# Star products and ordering terms in a graded well: limits and scaling

## 1. What associativity fixes

Symbols are smooth functions on the $(x,p)$ plane, with $\{f,g\}=\partial_xf\,\partial_pg-\partial_pf\,\partial_xg$. A star product is an associative formal series

$$f\star g=fg+\hbar B_1(f,g)+\hbar^2B_2(f,g)+\dots$$

with bidifferential operators $B_k$. Its commutator is $[f,g]=\hbar C(f,g)+O(\hbar^2)$, where $C(f,g)=B_1(f,g)-B_1(g,f)$ is twice the antisymmetric part of $B_1$.

**Predict.** Which properties does $C$ inherit from associativity?

The commutator of an associative product obeys $[f,g\star h]=[f,g]\star h+g\star[f,h]$ and the Jacobi identity. Order $\hbar$ of the first and order $\hbar^2$ of the second give

$$C(f,gh)=C(f,g)\,h+g\,C(f,h),\qquad C(f,C(g,h))+\text{cyclic}=0.$$

Thus $C$ is a Poisson bracket. As a derivation in each argument it is fixed by its values on the coordinates, so $[x,p]=i\hbar$ gives $C=i\{f,g\}$.

Two products are equivalent if $T(f\star'g)=Tf\star Tg$ for a series of differential operators $T=1+\hbar T_1+\dots$. At first order,

$$B_1'(f,g)-B_1(f,g)=(T_1f)\,g+f\,T_1g-T_1(fg).$$

This change is symmetric, so equivalent products share their bracket.

## 2. Orderings as equivalences

Let $a_1,b_1$ denote $\partial_x,\partial_p$ acting on $f$, and $a_2,b_2$ the same acting on $g$. Weyl (symmetric) ordering has the Moyal product, from now on written $\star$, and standard ordering ($\hat x$ left of $\hat p$) has $\star_S$:

$$f\star g=e^{\frac{i\hbar}{2}(a_1b_2-b_1a_2)}fg,\qquad f\star_Sg=e^{-i\hbar b_1a_2}fg.$$

**Predict.** The operator $\hat x\hat p$ has standard symbol $xp$ and Weyl symbol $xp+i\hbar/2$. Which exponential converts one into the other?

Take $T_S=\exp(\tfrac{i\hbar}{2}\partial_x\partial_p)$. On a product the derivatives become $a_1+a_2$ and $b_1+b_2$, and

$$-i\hbar b_1a_2+\tfrac{i\hbar}{2}(a_1+a_2)(b_1+b_2)=\tfrac{i\hbar}{2}(a_1b_2-b_1a_2)+\tfrac{i\hbar}{2}(a_1b_1+a_2b_2).$$

Exponentiating proves $T_S(f\star_Sg)=T_Sf\star T_Sg$.

For normal ordering choose a length $s$ and set $\alpha=(x/s+isp/\hbar)/\sqrt2$. With $a_j,b_j$ now meaning $\partial_\alpha,\partial_{\bar\alpha}$, the normal product has exponent $a_1b_2$ and the Moyal product $\tfrac12(a_1b_2-b_1a_2)$. The identity

$$a_1b_2-\tfrac12(a_1+a_2)(b_1+b_2)=\tfrac12(a_1b_2-b_1a_2)-\tfrac12(a_1b_1+a_2b_2)$$

gives the map from normal to Weyl symbols,

$$T_N=\exp\!\left(-\tfrac12\partial_\alpha\partial_{\bar\alpha}\right)=\exp\!\left(-\frac{s^2}{4}\partial_x^2-\frac{\hbar^2}{4s^2}\partial_p^2\right),$$

a series in $\hbar$ at fixed $s^2/\hbar$.

## 3. Scales of the two maps

If each derivative of a symbol brings a factor $1/\Delta x$ or $1/\Delta p$, then $T_S$ expands in $\hbar/(\Delta x\,\Delta p)$. The map $T_N$ has two parameters, $(s/\Delta x)^2$ and $(\hbar/s\Delta p)^2$.

**Predict.** Can a choice of $s$ remove the normal-ordering correction for $H=p^2/2m_0+m_0\omega^2x^2/2$?

No. The series terminates, and with $\lambda^2=\hbar/m_0\omega$,

$$T_NH-H=-\frac{\hbar\omega}{4}\left(\frac{s^2}{\lambda^2}+\frac{\lambda^2}{s^2}\right).$$

For $s\ll\lambda$ the shift is $-\hbar^2/4m_0s^2$ with relative correction $(s/\lambda)^4$. For $s\gg\lambda$ it is $-m_0\omega^2s^2/4$ with relative correction $(\lambda/s)^4$. At the crossover $s=\lambda$ its magnitude is least, $\hbar\omega/2$.

## 4. The ordering term for a varying mass

Transforming symbol and product together preserves the operator. Keeping the symbol while changing the ordering rule can change the operator. With inverse mass $w(x)=1/m(x)$, standard ordering of $wp^2/2$ gives $w\hat p^2/2$, whose Weyl symbol is

$$T_S\frac{wp^2}{2}=\frac{wp^2}{2}+\frac{i\hbar}{2}w'p-\frac{\hbar^2}{8}w''.$$

Taking the adjoint conjugates a Weyl symbol, so the Hermitian part loses the term linear in $\hbar$. For $0\le\eta\le1$ define

$$\hat K_\eta=\frac{1-\eta}{2}\,\hat pw\hat p+\frac{\eta}{4}\left(w\hat p^2+\hat p^2w\right)=\frac12\hat pw\hat p-\frac{\eta\hbar^2}{4}w'',$$

where $[\hat p,[\hat p,w]]=-\hbar^2w''$ was used. The Hermitian part just found is $\hat K_1$, so $\hat K_\eta$ has Weyl symbol $wp^2/2+(1-2\eta)\hbar^2w''/8$. Weyl ordering is $\eta=1/2$.

## 5. A graded well with one dimensionless scale

Model an $\mathrm{Al}_u\mathrm{Ga}_{1-u}\mathrm{As}$ well by one band at zero in-plane momentum. Assume a mass $m=m_0(1+\gamma u)$ and band edge $V=V_1u$, with positive constants, continued to all $u\ge0$. Choose the grading $\gamma u=y^2/(1-y^2)$, where $y=x/\ell$ and $|y|<1$. Then

$$w=\frac{1-y^2}{m_0},\qquad V=E_c\frac{y^2}{1-y^2},\qquad E_c=\frac{V_1}{\gamma}\equiv\frac12m_0\omega^2\ell^2.$$

**Predict.** How many dimensionless groups can $\hbar$, $m_0$, $E_c$ and $\ell$ form?

Four quantities with three independent dimensions form one:

$$\varepsilon=\frac{\hbar}{m_0\omega\ell^2}=\frac{\hbar\omega}{2E_c}=\frac{\ell_c}{\ell},\qquad \ell_c=\frac{\hbar}{\sqrt{2m_0E_c}}.$$

This is the parameter of $T_S$ for $\Delta x=\ell$ and $\Delta p=m_0\omega\ell$. The Hamiltonian $\hat K_\eta+V$ becomes

$$\frac{\hat H}{E_c}=-\varepsilon^2\partial_y(1-y^2)\partial_y+\frac{y^2}{1-y^2}+\eta\varepsilon^2.$$

Require $\psi=0$ at $y=\pm1$ and substitute $\psi=(1-y^2)^{1/2\varepsilon}\phi$:

$$-\varepsilon^2(1-y^2)\phi''+2\varepsilon(1+\varepsilon)y\phi'+(\varepsilon+\eta\varepsilon^2)\phi=\frac{E}{E_c}\phi.$$

The polynomial solutions are Gegenbauer polynomials, a complete set. Matching the highest power $y^n$, $n=0,1,\dots$, gives

$$E_n=E_c\left[\varepsilon(2n+1)+\varepsilon^2\big(n(n+1)+\eta\big)\right].$$

## 6. Regimes and crossovers

**Predict.** For $\eta>0$, does the ordering term gain or lose against the zero-point energy as the well narrows?

**Width.** It gains: $\eta E_c\varepsilon^2=\eta\hbar^2/2m_0\ell^2$ scales as $\ell^{-2}$, while $E_c\varepsilon=\hbar\omega/2$ scales as $\ell^{-1}$. For $\eta\varepsilon\ll1$ the ground energy is $\hbar\omega/2$ with relative correction $\eta\varepsilon$. For $\eta\varepsilon\gg1$ it is the ordering term, with relative correction $1/(\eta\varepsilon)$. The crossover is $\ell=\eta\ell_c$.

**Mass contrast.** At fixed $\omega$ and $V_1$ the ordering term is $\eta\gamma(\hbar\omega)^2/4V_1$. It vanishes linearly as $\gamma\to0$ and overtakes $\hbar\omega/2$ at $\gamma=2V_1/(\eta\hbar\omega)$.

**Level number.** The spacing

$$E_{n+1}-E_n=\hbar\omega\,[1+\varepsilon(n+1)]$$

is independent of $\eta$, because $w''$ is constant. Below the crossover $n+1=1/\varepsilon$ it is $\hbar\omega$ with relative correction $\varepsilon(n+1)$. Above, it is $(n+1)\hbar^2/m_0\ell^2$ with relative correction $1/[\varepsilon(n+1)]$.

**Predict.** At which order in $\varepsilon$ does $\eta$ enter when $J=\varepsilon(n+\tfrac12)$ is held fixed?

At second order:

$$E_n/E_c=2J+J^2+\varepsilon^2\left(\eta-\tfrac14\right).$$

With $P=p/m_0\omega\ell$, the classical orbit $(1-y^2)P^2+y^2/(1-y^2)=E/E_c$ has action $\frac{1}{2\pi}\oint P\,dy=\sqrt{1+E/E_c}-1$. Equating this to $J$ reproduces $2J+J^2$, so all these orderings share one classical limit.

## 7. Numbers for the model

Assume $m_0/m_e$ = 0.07, $\gamma$ = 1.2 and $V_1$ = 0.9 eV. Then $E_c$ = 0.750 eV and $\ell_c$ = 0.852 nm.

| $\ell$ (nm) | $\varepsilon$ | $E_0$ at $\eta=0$ (meV) | $E_1-E_0$ (meV) | Ordering term at $\eta=1$ (meV) |
|---|---|---|---|---|
| 40 | 0.0213 | 16.0 | 32.6 | 0.340 |
| 20 | 0.0426 | 31.9 | 66.6 | 1.36 |
| 5 | 0.170 | 128 | 299 | 21.8 |

Weyl ordering gives half the last column.

**Predict.** Do the crossovers lie within the composition range $u\le1$?

That range is $y^2\le\gamma/(1+\gamma)$. The ground-state density, proportional to $(1-y^2)^{1/\varepsilon}$, puts 0.12% of its weight outside it for $\ell$ = 5 nm, and 9.4% at the width crossover for $\eta=1$, where $\varepsilon=1$.

The ground energy $E_0=E_c(\varepsilon+\eta\varepsilon^2)$ is plotted with its two parts against $\ell$ for $\eta=1$, at fixed $E_c$ = 0.750 eV and $m_0/m_e$ = 0.07. It follows the zero-point energy, proportional to $\ell^{-1}$, in wide wells and the ordering term, proportional to $\ell^{-2}$, in narrow ones. The two parts are equal at $\ell_c$ = 0.852 nm, where $E_0=2E_c$ = 1.50 eV already lies above the band edge at $u=1$, $V_1$ = 0.9 eV.

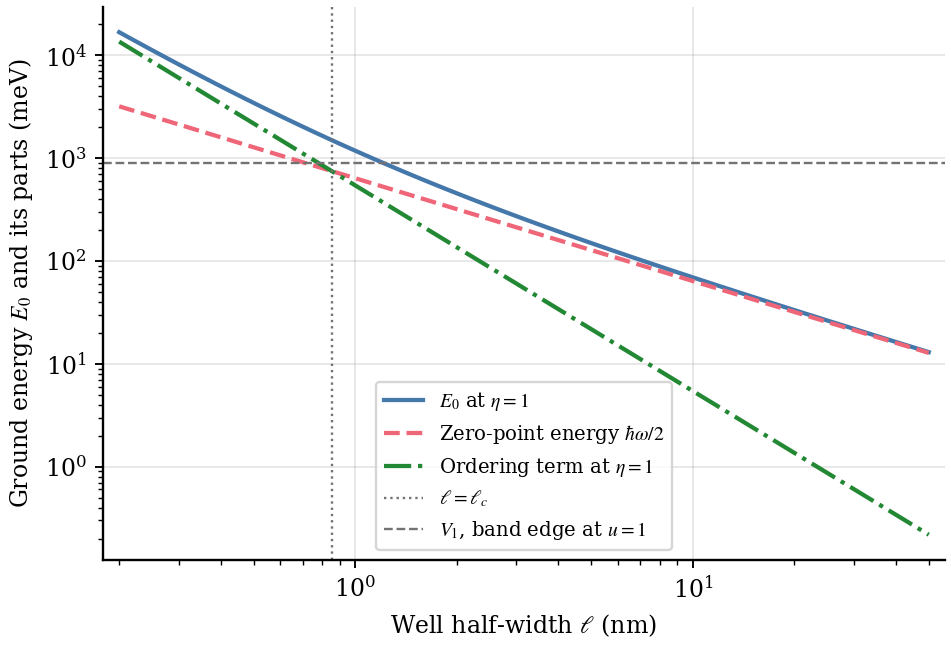

For $\ell$ = 20 nm the level crossover is at $n+1\approx$ 23. For small $\varepsilon$ this crossover means $J\approx1$ and $E\approx3E_c$, with turning points at $u\approx3/\gamma$ = 2.5. It therefore belongs to the continuation of the model beyond $u=1$.

## 8. When ordering changes the spacing

**Predict.** For parabolic grading, $\gamma u=y^2$ on the whole line, at which power of $\ell$ does the spacing depend on $\eta$?

Now $w=1/[m_0(1+y^2)]$ and $V=E_cy^2$, and the ordering term is $\eta E_c\varepsilon^2[1-6y^2+O(y^4)]$. As $\varepsilon\to0$ at fixed $n$, the states become oscillator states with $\langle y^2\rangle=\varepsilon(n+\tfrac12)$. First-order perturbation theory gives

$$E_n(\eta)-E_n(0)=\eta E_c\varepsilon^2\left[1-6\varepsilon\left(n+\tfrac12\right)+O(\varepsilon^2)\right].$$

To leading order the zero-point energy scales as $\ell^{-1}$, the common ordering shift as $\ell^{-2}$, and the ordering change of the spacing, $-6\eta E_c\varepsilon^3$, as $\ell^{-3}$.